# Why does Euler–Maruyama have two orders, and what does the Milstein term change?

I want to integrate the kinetic-energy equation of stochastic velocity rescaling for a small sodium cluster. I find Euler–Maruyama described as having order 1/2 and also as having order 1, and adding $\tfrac12 bb'(\Delta W^2-h)$ is supposed to help. How are these orders derived, and what does the extra term do in my case?

---

**Answer**

The two orders belong to two different errors, that of a path and that of an average. Both follow from an expansion of one step and a rule for how the errors of many steps add.

## Premises

Take the scalar Itô equation, in dimensionless variables,

$$dX=a(X)\,dt+b(X)\,dW,\qquad X_0=x_0,\qquad 0\le t\le T,$$

with $W$ a standard Wiener process, and put $c=bb'$. Assume that $a$, $b$ and $c$ are smooth and that each of their derivatives of first or higher order is bounded. They are then Lipschitz and grow at most linearly. By the standard existence theorem the solution is unique, and its moments are bounded on $[0,T]$ by polynomials in the starting value.

Use $M$ steps of length $h=T/M\le1$, with $t_n=nh$ and $\Delta W_n=W_{t_{n+1}}-W_{t_n}$. The schemes are

$$Y_{n+1}=Y_n+a(Y_n)h+b(Y_n)\Delta W_n+\theta\,c(Y_n)\,\frac{\Delta W_n^2-h}{2},\qquad Y_0=x_0. \tag{1}$$

Here $\theta=0$ is Euler–Maruyama and $\theta=1$ is Milstein.

- **Strong order $p$** means $[E(X_T-Y_M)^2]^{1/2}\le Ch^p$, with $X$ and $Y$ driven by the same $W$.
- **Weak order $q$** means $|Ef(Y_M)-Ef(X_T)|\le Ch^q$ for each smooth $f$ that, like each of its derivatives, grows at most polynomially.

$E$ denotes expectation, and $C$ is a constant independent of $h$ that may change from line to line. For a step starting at $x$, $O(h^k)$ means bounded by $h^k$ times a fixed polynomial in $|x|$.

## 1. The Itô–Taylor expansion of one step

Itô's formula for a smooth function $g$ reads

$$g(X_s)=g(x)+\int_0^s L_0g(X_u)\,du+\int_0^s L_1g(X_u)\,dW_u, \tag{2}$$

with $L_0=a\,\partial_x+\tfrac12b^2\partial_x^2$ and $L_1=b\,\partial_x$. Insert (2) for $g=a$ and $g=b$ into

$$X_h=x+\int_0^h a(X_s)\,ds+\int_0^h b(X_s)\,dW_s .$$

The double Wiener integral has the integrand $L_1b=c$. Splitting it as $c(x)+[c(X_u)-c(x)]$ gives

$$X_h=x+a(x)h+b(x)\Delta W+c(x)I+R,\qquad I=\int_0^h W_s\,dW_s,$$

where $R=R_1+R_2+R_3+R_4$ and

$$R_1=\int_0^h\!\!\int_0^s L_0a(X_u)\,du\,ds,\qquad R_2=\int_0^h\!\!\int_0^s L_1a(X_u)\,dW_u\,ds,$$

$$R_3=\int_0^h\!\!\int_0^s L_0b(X_u)\,du\,dW_s,\qquad R_4=\int_0^h\!\!\int_0^s [c(X_u)-c(x)]\,dW_u\,dW_s .$$

Itô's formula also gives $W\,dW=\tfrac12[d(W^2)-dt]$, so

$$I=\tfrac12(\Delta W^2-h).$$

Thus $cI$ is the Milstein term. The Gaussian moments $E\Delta W^2=h$ and $E\Delta W^4=3h^2$, with vanishing odd moments, give

$$EI=0,\qquad E(I\,\Delta W)=0,\qquad EI^2=\tfrac12h^2,\qquad E(I\,\Delta W^2)=h^2 .$$

To bound $R$, use the Itô isometry and the Cauchy–Schwarz inequality for a non-anticipating, square-integrable $\varphi$:

$$E\Big(\int_0^h\varphi\,dW\Big)^2=\int_0^hE\varphi^2\,ds,\qquad E\Big(\int_0^h\varphi\,ds\Big)^2\le h\int_0^hE\varphi^2\,ds .$$

Each $dW$ integration therefore adds one power of $h$ to a mean square, and each time integration adds two. By (2), $E[c(X_u)-c(x)]^2=O(u)$. Hence $ER_1^2=O(h^4)$, while $R_2$, $R_3$ and $R_4$ have mean squares $O(h^3)$. These last three have zero mean, because Itô integrals do, so $ER=ER_1=O(h^2)$.

The local error, meaning the solution minus one step of (1) from the same point, is $\rho=(1-\theta)cI+R$. It obeys

$$E\rho=O(h^2),\qquad E\rho^2=O(h^{2p+1}),\qquad p=\begin{cases}1/2,&\theta=0,\\ 1,&\theta=1.\end{cases} \tag{3}$$

## 2. Strong order

Let $e_n=X_{t_n}-Y_n$, and let $E_n$ be the expectation conditional on the history up to $t_n$. Let $\rho_n$ be the local error of a step starting at $X_{t_n}$. Subtracting (1) from the expansion gives

$$e_{n+1}=e_n+\delta_n+\rho_n,\qquad \delta_n=h\,\Delta a+\Delta b\,\Delta W_n+\theta\,\Delta c\,I_n,$$

where $\Delta a=a(X_{t_n})-a(Y_n)$, and likewise for $b$ and $c$. The Lipschitz property and the moments above yield

$$|E_n\delta_n|\le Ch|e_n|,\qquad E_n\delta_n^2=h^2\Delta a^2+h\,\Delta b^2+\tfrac12\theta^2h^2\Delta c^2\le Ch\,e_n^2 .$$

Square the recursion and use $(\delta+\rho)^2\le2\delta^2+2\rho^2$:

$$E_ne_{n+1}^2\le(1+Ch)e_n^2+2|e_n|\,|E_n\rho_n|+2E_n\rho_n^2 .$$

Because $e_n$ is known at time $t_n$, the cross term contains the *mean* of the local error. It satisfies

$$2|e_n|\,|E_n\rho_n|\le h\,e_n^2+\frac{(E_n\rho_n)^2}{h}=h\,e_n^2+O(h^3).$$

Now take full expectations, using (3), the moment bounds on $X$, and $h^3\le h^{2p+1}$:

$$Ee_{n+1}^2\le(1+Ch)Ee_n^2+Ch^{2p+1}.$$

Iterating from $e_0=0$, with $(1+Ch)^k\le e^{CT}$ for $k\le M$, gives

$$Ee_M^2\le Ch^{2p+1}\sum_{k=0}^{M-1}(1+Ch)^k\le CTe^{CT}h^{2p}. \tag{4}$$

**Euler–Maruyama has strong order 1/2, and Milstein has strong order 1.** The omitted terms $cI_n$ have zero conditional mean and accumulate in mean square: $T/h$ contributions of order $h^2$ give a squared error of order $h$.

For additive noise $b$ is constant, so $c=0$ and the two schemes coincide. **With additive noise Euler–Maruyama already has strong order 1.**

## 3. Weak order

Write $D$ for the increment of (1) from a point $x$. The moments of $\Delta W$ and $I$ give

$$ED=ah,\qquad ED^2=b^2h+\big(a^2+\tfrac12\theta^2c^2\big)h^2,$$

$$ED^3=3b^2(a+\theta c)h^2+O(h^3),\qquad ED^{2m}=O(h^m)$$

for positive integers $m$. Linear growth of the coefficients also gives $E|D|^k\le Ch(1+|x|^k)$ for $k\ge2$. The binomial theorem then yields $EY_{n+1}^{2m}\le(1+Ch)EY_n^{2m}+Ch$. Iteration as in (4) bounds each moment of $Y_n$ independently of $n$ and $h$.

Let $g$ be smooth with polynomially bounded derivatives. Expand $g(x+D)$ through third order in $D$. The fourth-order remainder has expectation $O(h^2)$ by Cauchy–Schwarz, so

$$Eg(x+D)=g+h\big(ag'+\tfrac12b^2g''\big)+O(h^2)=g+hL_0g+O(h^2).$$

For the solution, apply (2) to $g$ and then to $L_0g$. The Itô integrals average to zero, leaving

$$Eg(X_h)=g+hL_0g+O(h^2).$$

The two expectations therefore differ by $O(h^2)$ for either $\theta$.

To add up the steps, define $v(t,x)=E[f(X_T)\mid X_t=x]$. Under our premises, the regularity theorem for the Kolmogorov backward equation says that $v$ is smooth in $x$, with derivatives polynomially bounded uniformly in $t$. Since $v(T,\cdot)=f$ and $v(0,x_0)=Ef(X_T)$,

$$Ef(Y_M)-Ef(X_T)=\sum_{n=0}^{M-1}E\big[v(t_{n+1},Y_{n+1})-v(t_n,Y_n)\big].$$

By the Markov property, $v(t_n,x)$ equals $Eg(X_h)$ for a start at $x$, with $g=v(t_{n+1},\cdot)$. Each summand is thus the one-step difference just estimated, averaged over $Y_n$. The moment bounds on $Y_n$ make it at most $Ch^2$ in magnitude, and

$$|Ef(Y_M)-Ef(X_T)|\le CMh^2=CTh .$$

**Both schemes have weak order 1.**

## 4. The strong orders cannot be raised in general

Take $a=0$, $b=x$ and $x_0=1$, so that $X_t=e^{W_t-t/2}$. Each step multiplies $X$ by $A=e^{\Delta W-h/2}$ and $Y$ by $B=1+\Delta W+\theta I$. For $\theta=0$ or $1$, Gaussian integration gives

$$EA^2=e^h,\qquad E(AB)=EB^2=1+h+\tfrac12\theta h^2 .$$

Different steps are independent, so

$$Ee_M^2=e^T-\big(1+h+\tfrac12\theta h^2\big)^{T/h}\simeq\begin{cases}\tfrac12Te^T\,h,&\theta=0,\\ \tfrac16Te^T\,h^2,&\theta=1,\end{cases}$$

where $\simeq$ denotes the leading term as $h\to0$. Both powers in (4) are attained.

## 5. The thermostat of a sodium cluster

Let the thermostat act alone, with no exchange between kinetic and potential energy. For $N_f$ degrees of freedom, bath temperature $T_b$ and relaxation time $\tau$, the kinetic energy obeys, in physical time $\tilde t$,

$$dK=(\bar K-K)\frac{d\tilde t}{\tau}+2\sqrt{\frac{K\bar K}{N_f\tau}}\,d\tilde W,\qquad \bar K=\tfrac12N_fk_BT_b .$$

With $x=K/k_BT_b$, $t=\tilde t/\tau$ and $W=\tilde W/\sqrt\tau$, the coefficients become

$$a=\tfrac12N_f-x,\qquad b=\sqrt{2x},\qquad c=1 .$$

The noise is multiplicative, and for a time step $\Delta\tilde t=h\tau$ the Milstein term in $K$ is $(k_BT_b/2\tau)(\Delta\tilde W^2-\Delta\tilde t)$.

The square root violates the premises at $x=0$. I therefore take as the model a smooth $b$ that equals $\sqrt{2x}$ for $x\ge x_c$ and is constant for $x\le x_c/2$, where $0<x_c<x_0$. Sections 1 to 3 apply to this model, and the following formulas do not contain $x_c$.

**Path error of one step.** For Euler–Maruyama the leading part of $\rho$ is $I$. For Milstein, $c'(x_0)=0$ makes $ER_4^2=O(h^4)$, and freezing the integrands of $R_2$ and $R_3$ at $x_0$ changes them by terms of mean square $O(h^4)$. The leading part is then $-\beta J+\gamma(h\Delta W-J)$, where

$$J=\int_0^hW_s\,ds,\qquad \beta=-L_1a(x_0)=\sqrt{2x_0},\qquad \gamma=L_0b(x_0)=\frac{N_f-1-\beta^2}{2\beta}.$$

From $E(W_sW_u)=\min(s,u)$ follow $EJ^2=h^3/3$ and $E(J\Delta W)=h^2/2$. The root-mean-square errors in $K$ after one step are therefore

$$\epsilon_{\rm EM}\simeq k_BT_b\,\frac{h}{\sqrt2},\qquad \epsilon_{\rm Mil}\simeq k_BT_b\sqrt{\frac{\beta^2-\beta\gamma+\gamma^2}{3}}\;h^{3/2}. \tag{5}$$

**Error of the mean.** The drift is linear and the noise terms have zero mean. Hence $EX_t-N_f/2$ decays as $e^{-t}$, while $EY_n-N_f/2$ decays as $(1-h)^n$ in both schemes. At $\tilde t=\tau$ the computed mean kinetic energy exceeds that of the solution by

$$\Delta\langle K\rangle=k_BT_b\Big(x_0-\frac{N_f}{2}\Big)\Big[(1-h)^{1/h}-e^{-1}\Big]\simeq k_BT_b\Big(\frac{N_f}{2}-x_0\Big)\frac{h}{2e}. \tag{6}$$

For $x_0\ne N_f/2$ this is of first order in $h$, so the weak order cannot be raised in general either.

**Numbers.** Take a nonlinear cluster of 20 sodium atoms with overall translation and rotation removed, so that $N_f$ = 54. It starts at a kinetic temperature $K/(\tfrac12N_fk_B)$ of 200 K, and the bath is at 300 K. Then $K$ starts at 0.465 eV, $\bar K$ = 0.698 eV, $\beta$ = 6 and $\gamma$ = 1.42. With an assumed relaxation time of 1 ps, the leading terms (5) and the full expression (6) give for this model:

| Time step (fs) | $\epsilon_{\rm EM}$, one step (meV) | $\epsilon_{\rm Mil}$, one step (meV) | $\Delta\langle K\rangle$ at $\tau$, both schemes (meV) |
|---|---|---|---|
| 4 | 0.0731 | 0.0205 | 0.171 |
| 1 | 0.0183 | 0.00256 | 0.0428 |
| 0.25 | 0.00457 | 3.20 × 10⁻⁴ | 0.0107 |

Dividing the step by 4 divides the leading one-step error by 4 for Euler–Maruyama and by 8 for Milstein. These are the local powers $h$ and $h^{3/2}$ that (4) turns into strong orders 1/2 and 1. The error of the mean falls by factors of 4.005 and 4.001, in line with weak order 1. In this cluster model the Milstein term reduces the leading path error at each of the three step sizes and leaves the mean kinetic energy unchanged.

How much does the Milstein term gain as the time step shrinks? The logarithmic plot of the leading one-step errors (5) and the error of the mean (6), for 20 atoms starting at 200 K with the bath at 300 K and $\tau$ = 1 ps, shows the Milstein path error falling with slope 3/2 and the Euler–Maruyama one with slope 1, so their ratio shrinks as $h^{1/2}$. The error of the mean, accumulated over the whole time $\tau$ rather than one step, follows a single curve of slope close to 1 for both schemes.

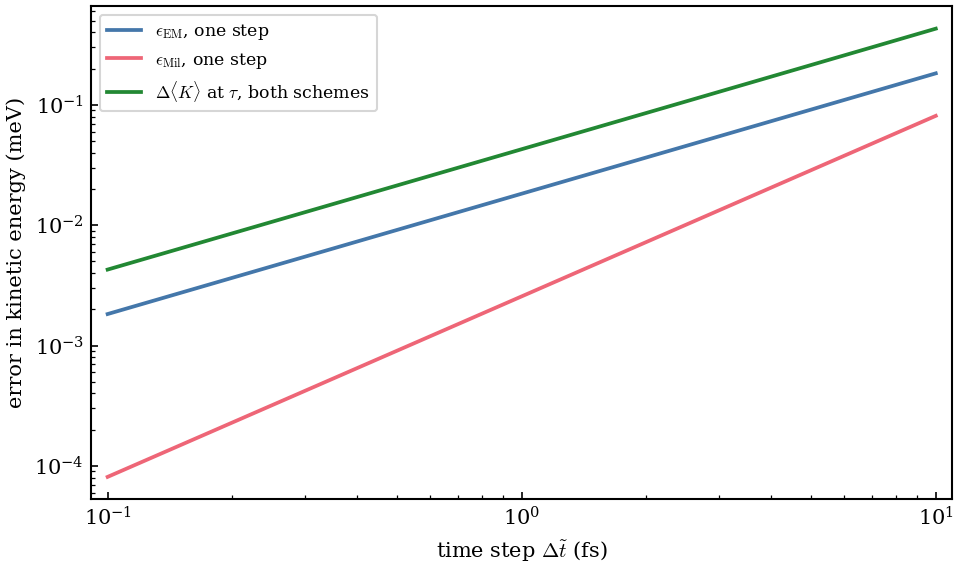

